**Premises.** An ideal gas of AlCl₃, Cl₂ and O₂ is held at 1000 K and $P$ = 10 kPa, with standard pressure $p^0$ = 100 kPa. It contains 0.2 mol Al, 1.2 mol Cl and 2.4 mol O. Pure solid Al₂O₃ is the one condensed phase considered. Species $j$ holds $a_{ij}$ atoms of element $i$, and $g_j$ is its standard Gibbs energy of formation. The solid's $g_c$ is taken as independent of pressure. The model assumes these values:

| Species | $g$ (kJ/mol) | Zero for Al |
|---|---|---|
| AlCl₃ gas | −725 | Al vapour |
| Al₂O₃ solid | −1360 | condensed Al |
| Cl₂, O₂ gas | 0 | none needed |

Forming Al vapour from condensed Al costs an assumed $\Delta$ = 200 kJ/mol.

## Wrong attempt

The balances fix the gas amounts: 0.200 mol AlCl₃, 0.300 mol Cl₂ and 1.20 mol O₂, in total $N$. With $y_j=n_jP/(Np^0)$, the element potentials are

$$L_{Cl}=\tfrac12\ln y_{Cl_2},\quad L_O=\tfrac12\ln y_{O_2},\quad L_{Al}=\frac{g_{AlCl_3}}{RT}+\ln y_{AlCl_3}-3L_{Cl}.$$

The tabulated values give $L_{Al}$ = −85.6 and

$$s=2L_{Al}+3L_O-\frac{g_c}{RT},$$

which comes to −11.6. Since $s<0$, no Al₂O₃ deposits. **This conclusion is wrong.**

## Symptom and faulty line

The quantity $-RTs$ should be the Gibbs energy change, per mole of solid at fixed gas composition, of

$$2\,\mathrm{AlCl_3}+\tfrac32\,\mathrm{O_2}\to\mathrm{Al_2O_3}+3\,\mathrm{Cl_2}.$$

Elemental Al does not appear here, so $\Delta$ must cancel. In the attempt it survives as $-2\Delta/RT$. The faulty line is the one for $s$: its $L_{Al}$ counts from Al vapour, its $g_c$ from condensed Al.

## Mended derivation

For the gas,

$$\frac{G}{RT}=\sum_j n_j\left[\frac{g_j}{RT}+\ln\frac{n_jP}{Np^0}\right].$$

In the derivative with respect to $n_j$, the terms from differentiating the logarithms cancel ($1-1=0$). Minimising with one multiplier $L_i$ per element balance therefore gives

$$n_j=N\frac{p^0}{P}\exp\Big(\sum_i a_{ij}L_i-\frac{g_j}{RT}\Big).$$

Now compare this gas, with mole fractions $x_j$, to any state of the same element content that has gas amounts $n'_j$, fractions $x'_j$ and $n_c\ge0$ of solid. The balances give

$$\frac{G'-G}{RT}=\sum_j n'_j\ln\frac{x'_j}{x_j}-n_c s,\qquad s=\sum_i a_{ic}L_i-\frac{g_c}{RT}.$$

The sum is non-negative by Gibbs' inequality, so $s\le0$ makes the gas-only state a minimum. Near $n_c=0$ the sum is of second order in $n_c$ along the reaction above, so $s>0$ lets a little solid lower $G$. Hence the gas alone is stable if and only if $s\le0$. With several possible pure condensed phases, each contributes its own term $-n_cs_c$, and every $s_c$ must satisfy the test.

Changing the zero of element $i$ by $r_i$ sends $g_j\to g_j-\sum_i a_{ij}r_i$ and $L_i\to L_i-r_i/RT$. Amounts and $s$ stay the same, provided every species is shifted, the solid included.

Referred to condensed Al, AlCl₃ has the Gibbs energy of formation −525 kJ/mol, its tabulated value plus $\Delta$. Then $L_{Al}$ = −61.5 and $s$ = 36.5. Since $s>0$, Al₂O₃ deposits.

## Size of the error

The slip shifts $s$ by $-2\Delta/RT$ = −48.1, enough to reverse its sign. With solid present, a minimum of $G$ along the reaction requires $s=0$ for the remaining gas. Solving this with the balances gives 0.100 mol of solid Al₂O₃ and leaves 7.24 × 10⁻⁹ mol of AlCl₃ in the gas. The wrong attempt predicted no solid at all. These numbers belong to the model with its assumed Gibbs energies.

The Gibbs energy falls as solid forms when both Al compounds are referred to condensed Al, but it seems to rise when the zeros are mixed. The curves show $G'-G$ along the reaction, starting from the gas alone, against the amount $n_c$ of solid. Held fixed are the temperature of 1000 K, the pressure of 10 kPa and the contents of 0.2 mol Al, 1.2 mol Cl and 2.4 mol O.

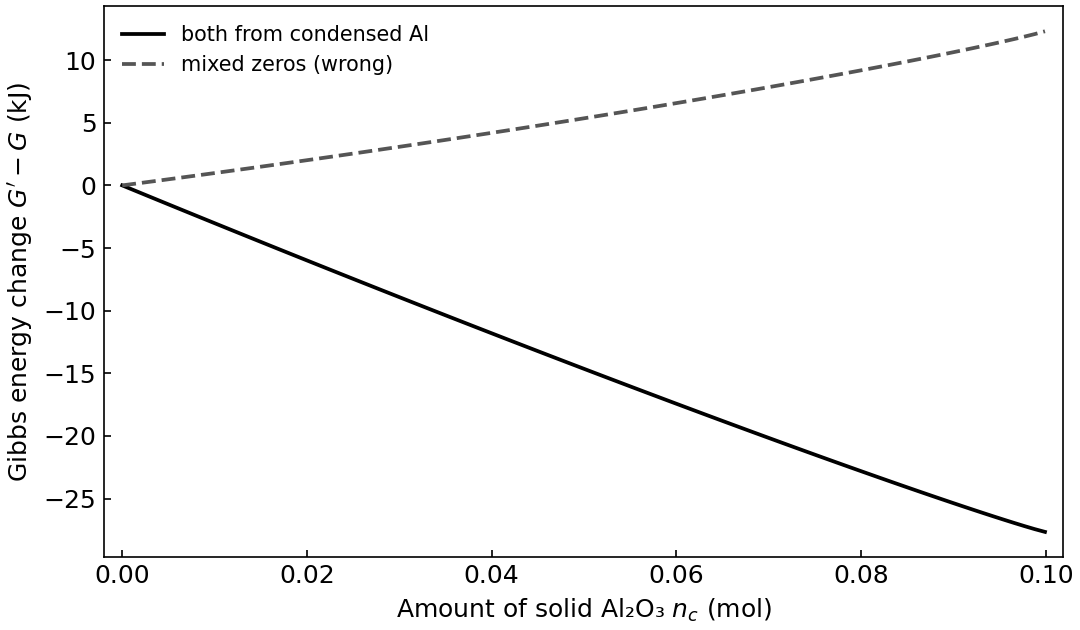

